\section*{Residual p reflectance at the Brewster angle of a weak absorber}

A flat interface at $z=0$ separates vacuum ($z<0$) from a homogeneous, isotropic, nonmagnetic absorber that fills $z>0$. A plane wave of vacuum wavelength $\lambda$ arrives at the angle $\theta$ from the surface normal. Fields vary in time as $e^{-i\omega t}$, so the complex refractive index is $n+ik$ with $k>0$ for absorption, and the relative permittivity is
\begin{equation}
\varepsilon=(n+ik)^2=n^2-k^2+2ink .
\end{equation}
The index $n$ is larger than 1. The plane of incidence is the $xz$ plane. In p polarisation the electric field lies in this plane and the magnetic field points along $y$. The amplitude $r_p$ is the ratio of reflected to incident magnetic field at the surface, and $R_p=|r_p|^2$ is the reflectance.

The problems lead from the boundary conditions to the light that remains at $\tan\theta=n$, and then to what an angle error and a leaking polariser do to a measurement of $k$.

\subsection*{Problem 1: The reflection amplitude}

Derive $r_p$ for any $\theta$ between $0$ and $90^\circ$ from the continuity of the tangential fields.

\textbf{Solution.} Let $K=2\pi/\lambda$. With unit incident amplitude, the magnetic field is
\begin{equation}
H_y=e^{iKx\sin\theta}\times
\begin{cases}
e^{iKz\cos\theta}+r_p\,e^{-iKz\cos\theta}, & z<0,\\
t\,e^{iKzq}, & z>0 .
\end{cases}
\end{equation}
The factor in $x$ is common to both sides because the boundary conditions hold at every $x$. The wave equation in the absorber requires $\sin^2\theta+q^2=\varepsilon$, hence
\begin{equation}
q=\sqrt{\varepsilon-\sin^2\theta},\qquad \operatorname{Im}q>0 .
\end{equation}
This root makes the transmitted wave decay with depth. Since $\operatorname{Im}\varepsilon>0$, its real part is positive as well.

Continuity of $H_y$ gives $1+r_p=t$. The tangential electric field follows from Maxwell's equations as
\begin{equation}
E_x=\frac{1}{i\omega\varepsilon_0\varepsilon}\,\frac{\partial H_y}{\partial z},
\end{equation}
with $\varepsilon=1$ in vacuum. Its continuity gives
\begin{equation}
\cos\theta\,(1-r_p)=\frac{q}{\varepsilon}\,t .
\end{equation}
Inserting $t=1+r_p$ and solving for $r_p$ yields
\begin{equation}
r_p=\frac{\varepsilon\cos\theta-q}{\varepsilon\cos\theta+q}. \label{eq:rp}
\end{equation}
The incident and reflected waves travel in the same medium at the same angle to the normal, so the ratio of their powers through the surface is $|r_p|^2$.

\subsection*{Problem 2: The zero without absorption}

Set $k=0$ and find the angle at which $r_p$ vanishes.

\textbf{Solution.} The numerator of \eqref{eq:rp} vanishes when $n^2\cos\theta=\sqrt{n^2-\sin^2\theta}$. Both sides are positive, so squaring adds no false root. Division by $\cos^2\theta$ and the identity $1/\cos^2\theta=1+\tan^2\theta$ give
\begin{equation}
n^4=n^2(1+\tan^2\theta)-\tan^2\theta ,
\end{equation}
which rearranges to
\begin{equation}
(n^2-1)\tan^2\theta=n^2(n^2-1).
\end{equation}
Because $n>1$, the common factor can be divided out. The Brewster angle $\theta_B$ therefore obeys
\begin{equation}
\tan\theta_B=n,\qquad
\cos\theta_B=\frac{1}{\sqrt{1+n^2}},\qquad
\sin\theta_B=\frac{n}{\sqrt{1+n^2}} .
\end{equation}
In what follows $\theta_B$ keeps this meaning when $k>0$: it is the real angle set by the real part $n$ of the index.

\subsection*{Problem 3: A factorised amplitude at the Brewster angle}

Let $k>0$ and keep $\theta=\theta_B$. Write $r_p$ so that the small factor stands by itself, without any approximation.

\textbf{Solution.} Multiply the numerator and denominator of \eqref{eq:rp} by $\sqrt{1+n^2}$. With
\begin{equation}
W=\sqrt{1+n^2}\;q=\sqrt{(1+n^2)\varepsilon-n^2}
\end{equation}
the amplitude becomes
\begin{equation}
r_p=\frac{\varepsilon-W}{\varepsilon+W}=\frac{\varepsilon^2-W^2}{(\varepsilon+W)^2}.
\end{equation}
The step to the second form multiplies above and below by $\varepsilon+W$. This sum is not zero, because both of its terms have positive imaginary parts. The new numerator factorises:
\begin{equation}
\varepsilon^2-(1+n^2)\varepsilon+n^2=(\varepsilon-1)(\varepsilon-n^2).
\end{equation}
Hence
\begin{equation}
r_p(\theta_B)=\frac{(\varepsilon-1)(\varepsilon-n^2)}{(\varepsilon+W)^2}. \label{eq:fact}
\end{equation}
The factor $\varepsilon-1$ is the optical contrast with vacuum. The factor
\begin{equation}
\delta=\varepsilon-n^2=2ink-k^2
\end{equation}
is the change of permittivity brought by absorption. It vanishes with $k$ and carries the whole departure from the perfect Brewster zero.

\subsection*{Problem 4: The residual reflectance}

Find the leading term of $R_p(\theta_B)$ for small $k$ at fixed $n>1$. For which $n$ is the reflectance at a given small $k$ largest?

\textbf{Solution.} As $k\to0$, $\varepsilon-1\to n^2-1$. Since $W^2\to(1+n^2)n^2-n^2=n^4$, the sum $\varepsilon+W$ tends to $2n^2$. The small factor is $\delta=2ink$ to first order. Equation \eqref{eq:fact} gives
\begin{equation}
r_p(\theta_B)\simeq\frac{(n^2-1)(2ink)}{4n^4}=i\,\frac{k\,(n^2-1)}{2n^3}. \label{eq:amp}
\end{equation}
The squared magnitude is the desired result:
\begin{equation}
\boxed{R_p(\theta_B)\simeq\frac{k^2\,(n^2-1)^2}{4n^6}} \label{eq:main}
\end{equation}
The leading amplitude is imaginary, so the residual wave is a quarter cycle out of phase with the incident wave at the surface. Doubling $k$ multiplies the residual reflectance by four.

To find the largest value over $n$, write the amplitude factor as $\frac12(n^{-1}-n^{-3})$. Its derivative is $\frac12(-n^{-2}+3n^{-4})$, which is positive for $n^2<3$ and negative for $n^2>3$. The maximum lies at $n=\sqrt3$, where \eqref{eq:main} gives $R_p=k^2/27$. Above $n=\sqrt3$, a higher index lowers the residual reflectance at equal $k$.

\subsection*{Problem 5: The next order}

Find the coefficient $C$ in
\begin{equation}
R_p(\theta_B)=\frac{k^2(n^2-1)^2}{4n^6}\left[1+Ck^2+O(k^4)\right],
\end{equation}
and state what it says about the condition for a weak absorber.

\textbf{Solution.} Take the three magnitudes in \eqref{eq:fact} in turn. Direct multiplication gives
\begin{align}
|\delta|^2&=4n^2k^2\left(1+\frac{k^2}{4n^2}\right),\\
|\varepsilon-1|^2&=(n^2-1)^2+2(n^2+1)k^2+k^4 .
\end{align}
For the denominator, expand $W=\sqrt{n^4+(1+n^2)\delta}$ to second order in $\delta$:
\begin{equation}
\varepsilon+W=2n^2\left[1+a\delta-b\delta^2+\dots\right],
\end{equation}
\begin{equation}
a=\frac{3n^2+1}{4n^4},\qquad b=\frac{(n^2+1)^2}{16n^8}.
\end{equation}
To order $k^2$, the real parts of $\delta$ and $\delta^2$ are $-k^2$ and $-4n^2k^2$. The logarithm of the bracket therefore has the real part
\begin{equation}
-ak^2+4n^2\left(b+\frac{a^2}{2}\right)k^2 .
\end{equation}
The reflectance contains $|\varepsilon+W|^{-4}$, so this part enters $\ln R_p$ with the factor $-4$. Adding the three contributions gives
\begin{equation}
C=\frac{1}{4n^2}+\frac{2(n^2+1)}{(n^2-1)^2}-\frac{(5n^2+3)(n^2+1)}{2n^6}. \label{eq:C}
\end{equation}
There is no odd power of $k$ in the bracket, because changing the sign of $k$ turns $r_p$ into its complex conjugate and leaves its magnitude unchanged.

The second term of $C$ grows without bound as $n\to1$. The condition $k\ll n$ must therefore be joined by $k\ll n^2-1$: the change of permittivity has to be small compared with the contrast to vacuum too.

\subsection*{Problem 6: An error in the angle}

The instrument stands at $\theta_B+\Delta$ with $\Delta$ in radians. Find $R_p$ to second order when $k$ and $\Delta$ are both small. Express the effect as an error in $n$.

\textbf{Solution.} To first order in the two small quantities, the changes of $r_p$ add. The part from $k$ is \eqref{eq:amp}. The part from $\Delta$ is the slope of the lossless amplitude at its zero. There the denominator of \eqref{eq:rp} is $2n^2/\sqrt{1+n^2}$, and the derivative of the numerator is
\begin{equation}
-n^2\sin\theta_B+\frac{\sin\theta_B\cos\theta_B}{\sqrt{n^2-\sin^2\theta_B}}
=\frac{1-n^4}{n\sqrt{1+n^2}} .
\end{equation}
Their quotient is the slope, since the numerator itself vanishes at $\theta_B$:
\begin{equation}
\left.\frac{\partial r_p}{\partial\theta}\right|_{\theta_B,\,k=0}=-\frac{n^4-1}{2n^3}.
\end{equation}
This slope is real, whereas the contribution of $k$ is imaginary. The two add in quadrature:
\begin{equation}
R_p\simeq\frac{(n^2-1)^2}{4n^6}\left[k^2+(n^2+1)^2\Delta^2\right]. \label{eq:angle}
\end{equation}
The bracket is smallest at $\Delta=0$. The neglected terms are of third order in $k$ and $\Delta$ together, so they move the minimum by an angle of order $k^2$. The reflectance doubles at the offset
\begin{equation}
\Delta_2=\frac{k}{n^2+1}. \label{eq:d2}
\end{equation}

Suppose the angle was set from a wrong index $n+\Delta n$. Since $d(\arctan n)/dn=1/(1+n^2)$, the offset is $\Delta=\Delta n/(1+n^2)$ to first order, and the bracket in \eqref{eq:angle} becomes $k^2+(\Delta n)^2$. An error in the assumed index thus raises the reflectance by as much as an equal amount of extinction, added in quadrature.

The same formula covers a p-polarised beam with a small angular spread within the plane of incidence, centred on $\theta_B$. Averaging over the power distribution of the beam replaces $\Delta^2$ by its mean square.

\subsection*{Problem 7: A leaking polariser and the ellipsometric ratio}

A fraction $\eta$ of the incident power is s polarised, with the electric field along $y$; the rest is p polarised. The detector collects all reflected light and has no analyser in front of it. Find the reading at $\theta_B$, and the ellipsometric ratio $\rho=r_p/r_s$ to leading order in $k$.

\textbf{Solution.} For s polarisation, $E_y$ and $\partial E_y/\partial z$ are continuous. With $r_s$ defined as the ratio of reflected to incident $E_y$, these two conditions give
\begin{equation}
r_s=\frac{\cos\theta-q}{\cos\theta+q}.
\end{equation}
At $\theta_B$ and $k=0$, $q=n^2\cos\theta_B$, hence
\begin{equation}
r_s=-\frac{n^2-1}{n^2+1},\qquad R_s=\left(\frac{n^2-1}{n^2+1}\right)^2 .
\end{equation}
The isotropic flat interface does not mix s and p. Their reflected fields are perpendicular, so their powers add, and the reading relative to the incident power is
\begin{equation}
R_{\mathrm{m}}=(1-\eta)R_p+\eta R_s. \label{eq:leak}
\end{equation}
Division of \eqref{eq:amp} by $r_s$ gives
\begin{equation}
\rho\simeq-i\,\frac{k\,(n^2+1)}{2n^3}.
\end{equation}
The sign belongs to the conventions stated for $r_p$, $r_s$ and time. The magnitude defines the ellipsometric angle $\psi$ through $\tan\psi=|\rho|$. At this angle of incidence $\tan\psi$ is linear in $k$, whereas $R_p$ is quadratic.

The leaked s light contributes as much as the p light when $\eta/(1-\eta)=R_p/R_s=\tan^2\psi$. The squared ellipsometric ratio thus sets the scale for the polariser leakage that a reading of the residual can bear.

\subsection*{Problem 8: Application to GaAs illumination at 800 nm}

Light of wavelength 800 nm falls on a model absorber that has the band gap of GaAs at 300 K, 1.42 eV (compiled value, Wing 2021). Its optical constants at this wavelength are assumed to be $n=$ 3.7 and $k=$ 0.09. The surface is bare and flat.

(a) Compare the photon energy with the gap. (b) Find the Brewster angle and the residual reflectance. (c) Find the angle offset that doubles it. (d) The instrument has an angle offset of 0.002 rad and a leaked power fraction $\eta=$ 10⁻⁵. Which extinction coefficient results if the reading is inserted in \eqref{eq:main} without any correction?

\textbf{Solution.} (a) The photon energy $hc/\lambda$ is 1.55 eV. It exceeds the gap, so energy conservation permits a photon to lift an electron across it. This is the reason for taking $k>0$ in the model. The gap does not fix the sizes of $n$ and $k$, so the reflectances below belong to the model with the assumed constants.

(b) The Brewster angle is $\arctan n=$ 74.88 degrees. Equation \eqref{eq:main} gives
\begin{equation}
R_p(\theta_B)\simeq\frac{k^2(n^2-1)^2}{4n^6},
\end{equation}
with the value 1.27 × 10⁻⁴. The full amplitude \eqref{eq:rp}, evaluated at the same angle and with the same constants, gives 1.27 × 10⁻⁴. The two agree to better than one part in a thousand. For comparison, the s reflectance at this angle is 0.746 in the lossless limit, and the ellipsometric ratio has the magnitude $\tan\psi=$ 0.0131.

(c) Equation \eqref{eq:d2} gives $\Delta_2=$ 0.00613 rad, or 0.351 degrees. At $\theta_B+\Delta_2$ the full amplitude gives a reflectance that is 2.00 times the value from \eqref{eq:main}, against the factor 2 of the second-order formula. The minimum of the full reflectance lies within a tenth of $\Delta_2$ from $\theta_B$.

Absorption lifts the minimum of the reflectance off zero, and the second-order formula \eqref{eq:angle} stays close to the full result around it. The figure shows $R_p$ against the angle offset $\Delta$ at fixed $n=$ 3.7, for $k=$ 0.09 from the full amplitude and from the formula, and for $k=0$ from the full amplitude. The vertical line marks the doubling offset $\Delta_2$ for the absorbing case.

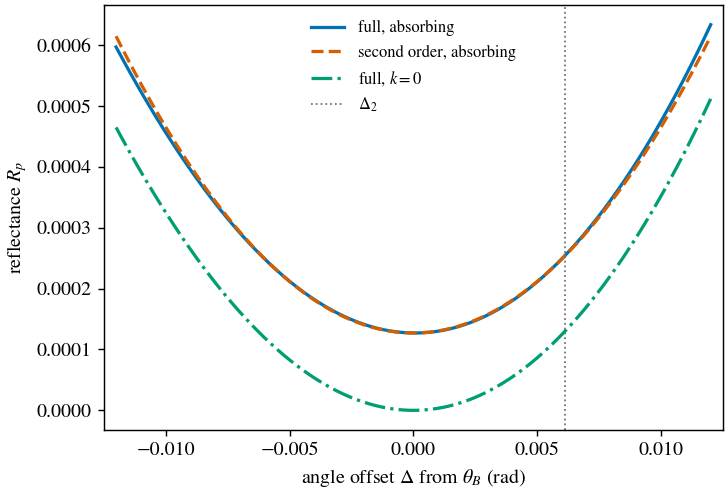

(d) Inverting \eqref{eq:main} defines the apparent extinction coefficient
\begin{equation}
k_{\mathrm{app}}=\frac{2n^3\sqrt{R_{\mathrm{m}}}}{n^2-1}.
\end{equation}
Insert \eqref{eq:angle} and the lossless $R_s$ at $\theta_B$ into \eqref{eq:leak}:
\begin{equation}
k_{\mathrm{app}}^2\simeq(1-\eta)\left[k^2+(n^2+1)^2\Delta^2\right]+\eta\,\frac{4n^6}{(n^2+1)^2}.
\end{equation}
The angle offset acts like an index error of $(n^2+1)\Delta=$ 0.0294. The leakage term alone corresponds to an extinction coefficient of 0.0218. Together with the assumed $k$ they give $k_{\mathrm{app}}=$ 0.0972, which is 7.9 percent above the value put into the model.

Both errors raise the apparent extinction here. To recover $k$ from the reading, subtract the leakage term from $k_{\mathrm{app}}^2$, divide by $1-\eta$, subtract $(n^2+1)^2\Delta^2$, and take the square root.